# Bed utilisation and lead-lag changeover in a short dry cartridge: limits and scaling

## 1. A zone with sharp edges

I take a cartridge of length $L$, cross-section $A$ and volume $V=AL$, packed with a solid that binds a reactive gas irreversibly up to a capacity $q_s$ per unit bed volume. A carrier gas enters at volume flow $Q$, or superficial velocity $u=Q/A$, and brings the reactive gas at molar concentration $c_0$. The amount bound per unit bed volume is $q$, and the fractional loading is $y=q/q_s$. The utilisation $U$ is the mean of $y$ over a cartridge at the moment I discard it.

My first premise is a mass-transfer zone of fixed shape and finite length $L_z$ that travels downstream. Behind it the solid is saturated; ahead of it the solid is fresh and the gas is clean. I call the zone symmetric if $y(\zeta)+y(L_z-\zeta)=1$, with $\zeta$ measured from its rear edge. Integrating this relation over the zone shows that the zone is half loaded. First breakthrough occurs when the front edge reaches the outlet. For $L_z\le L$ the whole zone then lies inside the bed, and a single bed reaches

$$U_1=\frac{(L-L_z)+L_z/2}{L}=1-\frac{L_z}{2L}.\tag{1}$$

In lead-lag operation two cartridges stand in series. At breakthrough of the second, the lag, I discard the first, the lead. The lag moves to the lead position, with its flow direction kept, and a fresh cartridge goes behind it. A lag at least $L_z$ long holds the whole zone at that moment, so the lead leaves with utilisation $U_2=1$.

I define the gain as $G=U_2/U_1$, the factor by which the consumption of equal cartridges per mole captured falls. Here $G=1/(1-L_z/2L)$, which runs from 1 for $L\gg L_z$ to 2 at $L=L_z$. To obtain $L_z$ from the operating conditions, and to reach $L<L_z$, I now replace the assumed zone by a rate law.

## 2. Model and dimensionless groups

I assume an isothermal bed at constant pressure, uniform over its cross-section, and a dilute reactive gas, so that $u$ is constant along the bed. Uptake is first order in the gas concentration $c$ and in the free capacity:

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}-D\frac{\partial^2c}{\partial z^2}=-\frac{\partial q}{\partial t},\qquad \frac{\partial q}{\partial t}=Kc\left(1-\frac{q}{q_s}\right).\tag{2}$$

Here $z$ is the distance from the inlet, $\varepsilon$ the void fraction, $D$ the axial dispersion coefficient referred to the whole cross-section, and $K$ the rate constant of the fresh bed. I take $K$ and $D$ to be independent of the flow. Breakthrough now means that the outlet reaches a set limit $c_{\rm lim}<c_0$.

The seven quantities $L,u,K,D,q_s,c_0,c_{\rm lim}$ contain three dimensions (length, time and amount), so they form four groups. With the reaction length $\ell=u/K$, I choose

$$N=\frac{L}{\ell}=\frac{KV}{Q},\qquad b=\frac{c_{\rm lim}}{c_0},\qquad \gamma=\frac{\varepsilon c_0}{q_s},\qquad \delta=\frac{DK}{u^2}.$$

I abbreviate $\Lambda=\ln(1/b)$ and $E=e^N$. In the variables $x=c/c_0$, $\xi=z/\ell$ and $\tau=Kc_0t/q_s$, equations (2) become

$$\gamma\,\partial_\tau x+\partial_\xi x-\delta\,\partial_\xi^2x=-x(1-y),\qquad \partial_\tau y=x(1-y).\tag{3}$$

In sections 3 to 6 I set $\gamma=\delta=0$; section 7 restores each in turn. With both at zero, utilisation is a function of $N$ and $b$, and so is independent of the capacity and of the shape of the cartridge at fixed volume. The capacity sets the time scale $t_0=q_sV/(Qc_0)$, in which the feed supplies one full charge, and $t/t_0=\tau/N$.

## 3. The single bed

I define the reserve of a cartridge as

$$R=\int_0^N(1-y)\,d\xi ,$$

so that $\ell R$ is the length of fresh bed with the same unused capacity. The gas equation reads $\partial_\xi\ln x=-(1-y)$. Whatever the distribution of the loading, it integrates to

$$\frac{x_{\rm out}}{x_{\rm in}}=e^{-R}.\tag{4}$$

The reserve falls at the rate of capture, $dR/d\tau=-x_{\rm in}(1-e^{-R})$. Let $\theta_{\rm in}=\int x_{\rm in}\,d\tau$ be the dose received while the reserve drops from $R_i$ to $R_f$. Separating variables gives this dose, and subtracting the captured amount $R_i-R_f$ gives the dose passed on:

$$\theta_{\rm in}=\ln\frac{e^{R_i}-1}{e^{R_f}-1},\qquad \theta_{\rm out}=\ln\frac{1-e^{-R_i}}{1-e^{-R_f}}.\tag{5}$$

A single bed starts at $R=N$ and, by (4), breaks through at $R=\Lambda$. Hence

$$U_1=1-\frac{\Lambda}{N}\qquad(N\ge\Lambda).\tag{6}$$

This is equation (1) with the zone length

$$L_z=2\ell\Lambda=\frac{2u}{K}\ln\frac{c_0}{c_{\rm lim}}.\tag{7}$$

To connect this length with a profile I use the solution of (3) for a fresh bed, which substitution confirms:

$$x=\frac{e^\tau}{e^\tau+e^\xi-1},\qquad y=\frac{e^\tau-1}{e^\tau+e^\xi-1}.\tag{8}$$

The loading is $y=1/(1+e^{\xi-\xi_c})$ with $\xi_c=\ln(e^\tau-1)$, a symmetric front of fixed shape. Its levels $1-b$ and $b$ lie a distance $L_z+2\ell\ln(1-b)$ apart, which for small $b$ is $L_z-2\ell b$.

In this model (1) therefore holds down to $L=L_z/2$, and the loss $\Lambda/N$ has no higher corrections in $1/N$. Near the lower end, with $\eta=(N-\Lambda)/\Lambda$, the utilisation vanishes as $U_1=\eta-\eta^2+\dots$. For $N<\Lambda$ the fresh bed already transmits more than the limit.

The breakthrough time follows from (5):

$$\tau_b=N-\Lambda+\ln\frac{1-e^{-N}}{1-b}.\tag{9}$$

The last term is the dose that slipped through. The ratio $t_b/t_0$ thus exceeds $U_1$ by less than $-\ln(1-b)/N$, which is $b/N$ to first order in $b$.

## 4. The lead-lag cycle

I take two equal cartridges, each with the given $N$. Reserves in series add, so changeover occurs when their sum is $\Lambda$. Two fresh cartridges meet the limit if $2N>\Lambda$. Each later cycle also starts below the limit, because a changeover replaces a partly used cartridge by a fresh one.

Suppose the lead starts a cycle with transmission $a$, in the sense of (4), and ends it with transmission $m$. The lag starts fresh and ends with transmission $a'$. By (5) the lead passes on the dose $\ln[(1-a)/(1-m)]$. Equating this to the dose received by the lag gives

$$(1-a)(1-a')=(E-1)(1-m)\,a'.\tag{10}$$

The changeover condition is $ma'=b$, and $a'$ is the starting transmission of the next lead. Eliminating $m$, I obtain the map from one cycle to the next:

$$a'=\frac{1-a+b(E-1)}{E-a},\qquad \frac{da'}{da}=-\frac{(E-1)(1-b)}{(E-a)^2}.$$

For $a<1$ the magnitude of the slope is below $(1-b)/(E-1)$. For $N>\ln2$ the map is a contraction, and operation settles into a repeating cycle.

The fixed point obeys $a^2-(E+1)a+1+b(E-1)=0$. The left side is positive at $a=0$ and negative at $a=1$, so the smaller root is the physical one. I write $r=-\ln a$ for the reserve carried over in the lag and $s=\Lambda-r$ for the reserve discarded with the lead. Then

$$e^s=\frac{2\,[1+b(E-1)]}{b\left[E+1+\sqrt{(E-1)(E+3-4b)}\right]},\tag{11}$$

$$U_2=1-\frac{s}{N},\qquad G=\frac{N-s}{N-\Lambda},\tag{12}$$

where $U_2$ needs $N>\Lambda/2$ and $G$ needs $N>\Lambda$. Applying (5) to the pair as a whole gives the time between changeovers, $\tau_c=\ln[(e^{r+N}-1)/(e^\Lambda-1)]$.

## 5. Regimes of cartridge length

For expansions I put $a'=a=e^{-r}$ and $m=e^{-s}$ in (10) and rearrange:

$$e^s-1=\varphi\,e^{\Lambda-N},\qquad \varphi=\frac{(1-e^{-r})^2}{1-e^{-N}}.\tag{13}$$

Reserves fall during use, so $s\le r\le N$, and $r+s=\Lambda$ then requires $r\ge\Lambda/2$. It follows that $(1-\sqrt b)^2\le\varphi<1$, and

$$2\ln(1-\sqrt b)\le s-\ln\left(1+e^{\Lambda-N}\right)<0.\tag{14}$$

For small $b$, the discarded reserve is thus $\ln(1+e^{\Lambda-N})$ to within about $2\sqrt b$ over the whole operating range.

**Long cartridges, $N-\Lambda\gg1$.** Here $r\to\Lambda$, and (13) gives

$$1-U_2\simeq\frac{(1-b)^2}{N}\,e^{-(N-\Lambda)}.$$

Changeover turns the algebraic loss of the single bed into an exponential one. For $L\ge L_z$, which is $N\ge2\Lambda$, the upper bound in (14) gives $s<b$ and $1-U_2<b/N$. This is the meaning of "fully used" for a zone with exponential tails. Apart from the exponentially small term, the gain is $G=1+\Lambda/N+\Lambda^2/N^2+\dots$, so its leading excess is $L_z/2L$.

**The crossover, $N\approx\Lambda$.** For small $b$, $s\simeq\ln2$ at $N=\Lambda$. The pair reaches $U_2\simeq1-(\ln2)/\Lambda$ at the length where the single bed has no life left, and the gain diverges from above as $G\simeq(\Lambda-\ln2)/(N-\Lambda)$. The bend in $\ln(1+e^{\Lambda-N})$ extends over a change of order one in $N$, or of order $\ell$ in length.

**Short cartridges, $\Lambda/2\le N$ with $\Lambda-N\gg1$.** Now $r\simeq N$, so $\ln\varphi\simeq-e^{-N}$. Taking the logarithm of (13) gives $s\simeq\Lambda-N+e^{N-\Lambda}-e^{-N}$, and

$$U_2\simeq2-\frac{\Lambda}{N}-\frac{e^{N-\Lambda}-e^{-N}}{N}.$$

The lag stays almost fresh and supplies $N$ of the required reserve $\Lambda$; the lead must keep the rest. Both the leading part and its correction vanish at $N=\Lambda/2$, where (11) gives $s=N$.

**Gain of two.** By (12), $G=2$ at $N=2\Lambda-s$, which for small $b$ is $N\simeq2\Lambda-b$. The sharp-edged result $G=2$ at $L=L_z$ is displaced by the length $\ell b$.

The three crossovers, expressed as lengths and as flows, are:

| Length | $N$ | Flow | What happens there |
|---|---|---|---|
| $L_z/4$ | $\Lambda/2$ | $2KV/\Lambda$ | $U_2$ reaches zero |
| $L_z/2$ | $\Lambda$ | $KV/\Lambda$ | $U_1$ reaches zero; for small $b$, $s$ turns from exponential to linear in $\Lambda-N$, by (14) |
| $L_z$ | $2\Lambda$ | $KV/(2\Lambda)$ | $U_1=1/2$; $G\simeq2$ for small $b$ |

The pair contains twice as much solid as the single cartridge. To separate the effect of changeover from that of added length, I compare it with one bed of length $2L$, discarded whole, whose utilisation is $1-\Lambda/2N$. The gain at equal installed volume is

$$G_V=\frac{N-s}{N-\Lambda/2}.\tag{15}$$

Since $s\ge\Lambda-N$, it cannot exceed 2. For small $b$ it approaches 2 in the short regime, is close to $4/3$ at $L=L_z$, and falls as $1+\Lambda/2N$ for long cartridges.

The utilisation is plotted against $N$ at $b$ = 0.001 for the lead-lag pair and for single beds of length $L$ and $2L$, and is drawn as zero where fresh solid cannot meet the limit. The pair and the bed of length $2L$ both start at $L=L_z/4$, but the pair rises faster and has reached $U_2$ = 0.90 at $L=L_z/2$, where $U_1$ only leaves zero. At $L=L_z$ the lead is almost fully used, while the single beds reach only $1/2$ and $3/4$.

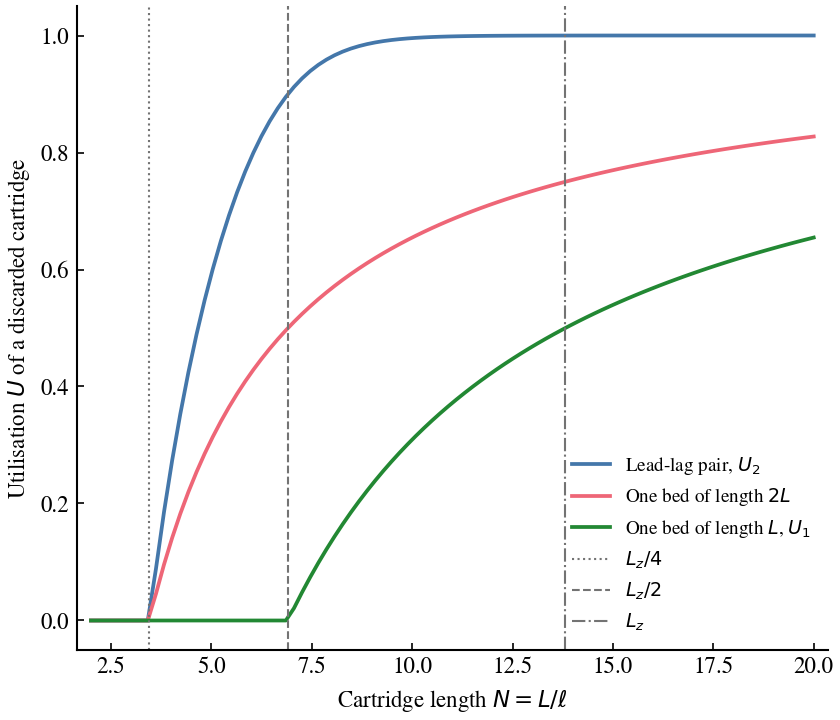

## 6. Regimes of the limit, the feed and the trigger

**Strict limit, $b\to0$.** The limit enters (6) through its logarithm. Each factor of ten in $b$ costs a length $\ell\ln10$, or $(\ln10)/N$ in $U_1$. The single bed runs out of life at $b=e^{-N}$ and the pair at $b=e^{-2N}$.

**Loose limit, $b\to1$.** Now $\Lambda=(1-b)+(1-b)^2/2+\dots$ is small. At fixed $N$, (13) gives $s\simeq\Lambda^2/(E-1)$. The single bed loses capacity at first order in $1-b$ and the pair at second order, so $G\simeq1+(1-b)/N$.

**Varying concentration.** If $c_0$ varies at fixed flow, I scale $c$ with its current value and define $\tau=(K/q_s)\int c_0\,dt$. With $\gamma=\delta=0$, equations (3) keep their form. An intermittent feed therefore gives the same loading as a steady feed of equal dose. To meet the limit during a peak, the reserve must be the $\Lambda$ of the peak concentration.

**Varying flow.** The unused length $\ell R$ belongs to the solid and does not change when the flow jumps. Multiplying the flow by $n$ multiplies $\ell$ by $n$ and divides $R$ by $n$. A bed at breakthrough then transmits $b^{1/n}$. The same holds for a pair at changeover, since its total reserve is also $\Lambda$.

**A sensor between the cartridges.** I can instead change over when the lead transmits a chosen fraction $m>e^{-N}$. By (4), the discarded cartridge then has

$$U_m=1-\frac{\ln(1/m)}{N}.\tag{16}$$

The choice $m=b$ reproduces $U_1$ and gains no utilisation. In the repeating cycle, (10) becomes $(1-a)^2/a=(E-1)(1-m)$, so $a$ rises with $m$, and so does the final outlet fraction $ma$. Once this cycle is established, the limit is met for $m\le e^{-s}$. When $(E-1)(1-m)\gg1$, the outlet fraction at changeover is

$$ma\simeq\frac{m}{(1-m)(E-1)}.$$

## 7. Gas storage and dispersion in a single bed

**Storage, with $\delta=0$.** Replacing $\tau$ by $\tau-\gamma\xi$ removes the storage term from (3). Solution (8) holds in this retarded time wherever it is positive, and breakthrough comes later by $\gamma N$, which is the transit time $\varepsilon L/u$.

For $N-\Lambda\gg1$ the front at breakthrough has the form $y\simeq1/(1+e^{(1+\gamma)\xi-\tau})$. It is compressed by the factor $1+\gamma$, so

$$1-U_1\simeq\frac{\Lambda}{N(1+\gamma)}.\tag{17}$$

The loss is $(\Lambda/N)(1-\gamma)$ for small $\gamma$ and $(\Lambda/N\gamma)(1-1/\gamma)$ for large $\gamma$. The crossover is at $\gamma=1$, where the voids hold as much reactive gas as the saturated solid.

**Dispersion, with $\gamma=0$.** I use the Danckwerts conditions, $x-\delta\,\partial_\xi x=1$ at the inlet and $\partial_\xi x=0$ at the outlet. With $p=-\partial_\xi\ln x$, the gas equation becomes $1-y=p+\delta(p^2-\partial_\xi p)$. If $p_0$ is the inlet value of $p$, the inlet condition is $x(0)=1/(1+\delta p_0)$. Integration over the bed at breakthrough gives

$$R=\Lambda+\delta\int_0^Np^2\,d\xi+\left[\delta p_0-\ln(1+\delta p_0)\right].$$

Both added terms are non-negative, so dispersion cannot raise the utilisation.

For small $\delta$ the bracket is of second order. In the integral I may put $p=1-y$ from (8), because the outlet layer in which $p$ drops to zero has a thickness of order $\delta$. That profile satisfies $(1-y)^2=(1-y)+\partial_\xi y$, which gives

$$U_1=1-\frac{\Lambda+\delta\,(\Lambda-\Delta y)}{N}+O(\delta^2).\tag{18}$$

Here $\Delta y=y(0)-y(N)$ is taken from (8) at $\tau_b$, and it tends to $1-b$ for a long bed.

In fresh solid the decaying solution of the gas equation is $e^{-z/\ell_\delta}$, with

$$\ell_\delta=\frac{\ell}{2}\left(1+\sqrt{1+4\delta}\right).$$

This length is $\ell(1+\delta)$ for small $\delta$ and $\sqrt{D/K}+\ell/2$ for large $\delta$. The crossover $\delta=1$ lies at $u=\sqrt{DK}$. As the flow falls below it, the decay length approaches the floor $\sqrt{D/K}$.

For $\delta\to\infty$ at fixed $N$, gas and loading become uniform, with $1-y=R/N$. One iteration of the gas equation from the outlet gives $x\simeq b\,[1+R(N-\xi)^2/(2N\delta)]$. The overall balance $1-b=\int_0^Nx(1-y)\,d\xi$ then yields

$$R\simeq R_0-\frac{NR_0^2}{6\delta},\qquad R_0=\frac{1-b}{b},$$

provided that $R_0<N$. A mixed bed needs a reserve that grows as $1/b$ in place of $\ln(1/b)$. For $N\ge1$ the gas is uniform at every loading when $\delta\gg N^2$. The ratio $\delta/N^2=D/(KL^2)$ does not contain the flow, so turning the flow down does not bring this condition closer.

## 8. A short cartridge on a gas cabinet vent

I take a cartridge 20 cm long and 10 cm in diameter on the purge vent of a gas cabinet. The flow is 800 cm³/s at 300 K and 100 kPa. The inlet mole fraction of the reactive gas is 0.001, and the outlet limit is 10⁻⁶.

The solid is a model sorbent with assumed parameters: $K$ = 8 s⁻¹, $q_s$ = 1000 mol/m³, $\varepsilon$ = 0.4 and $D$ = 0.5 cm²/s. All results below belong to this model.

The ideal gas law gives $c_0$ = 0.0401 mol/m³. The scales are $u$ = 10.2 cm/s, $\ell$ = 1.27 cm and $t_0$ = 13.6 h of feed. The groups are $N$ = 15.7, $b$ = 0.00100 with $\Lambda$ = 6.91, $\gamma$ = 1.60 × 10⁻⁵ and $\delta$ = 0.0386. By (7) the zone is 17.6 cm long and fits inside the cartridge.

With $\gamma=\delta=0$, a single cartridge reaches $U_1$ = 0.560 and breaks through after 7.62 h. In the repeating lead-lag cycle the unused fraction of a discarded cartridge is 9.57 × 10⁻⁶, and changeovers are 13.6 h apart. The gain is $G$ = 1.78, or $G_V$ = 1.28 at equal installed volume. Equations (6), (11), (12) and (15) give the dependence on flow:

| $Q$ (cm³/s) | $N$ | $U_1$ | $1-U_2$ | $G$ | $G_V$ |
|---|---|---|---|---|---|
| 400 | 31.4 | 0.780 | 7.21 × 10⁻¹³ | 1.28 | 1.12 |
| 800 | 15.7 | 0.560 | 9.57 × 10⁻⁶ | 1.78 | 1.28 |
| 1600 | 7.85 | 0.120 | 0.0417 | 7.95 | 1.71 |
| 2400 | 5.24 | limit not met | 0.351 | undefined | 1.91 |
| 3200 | 3.93 | limit not met | 0.767 | undefined | 1.94 |

The zone fills one cartridge at 910 cm³/s. The single cartridge loses its whole life at 1820 cm³/s, and the pair at 3640 cm³/s. At the nominal flow, a limit ten times stricter takes another 2.93 cm of bed and lowers $U_1$ by 0.147.

Gas storage raises $U_1$ by 7.1 × 10⁻⁶ according to (17). The first-order dispersion term in (18) lowers it by 0.015, the larger of the two corrections. The crossover $\delta=1$ lies at 157 cm³/s, and the floor on the decay length is 0.25 cm. The mixing ratio $D/(KL^2)$ is 1.6 × 10⁻⁴, so this cartridge is far from the mixed regime.

At a changeover triggered by the final outlet, doubling the inlet concentration raises the outlet to twice the limit, whereas doubling the flow raises it to 31.6 times the limit. With a sensor between the cartridges set to $m$ = 0.5, equation (16) gives $U_m$ = 0.956, a gain of 1.71 over the single cartridge. In the repeating cycle the outlet fraction at changeover is then 1.51 × 10⁻⁷, corresponding to a total reserve of 15.7. The flow can rise by a factor of 2.27 before the outlet reaches the limit, so this trigger covers a doubling of the flow at the cost of leaving a fraction 0.044 of each cartridge unused.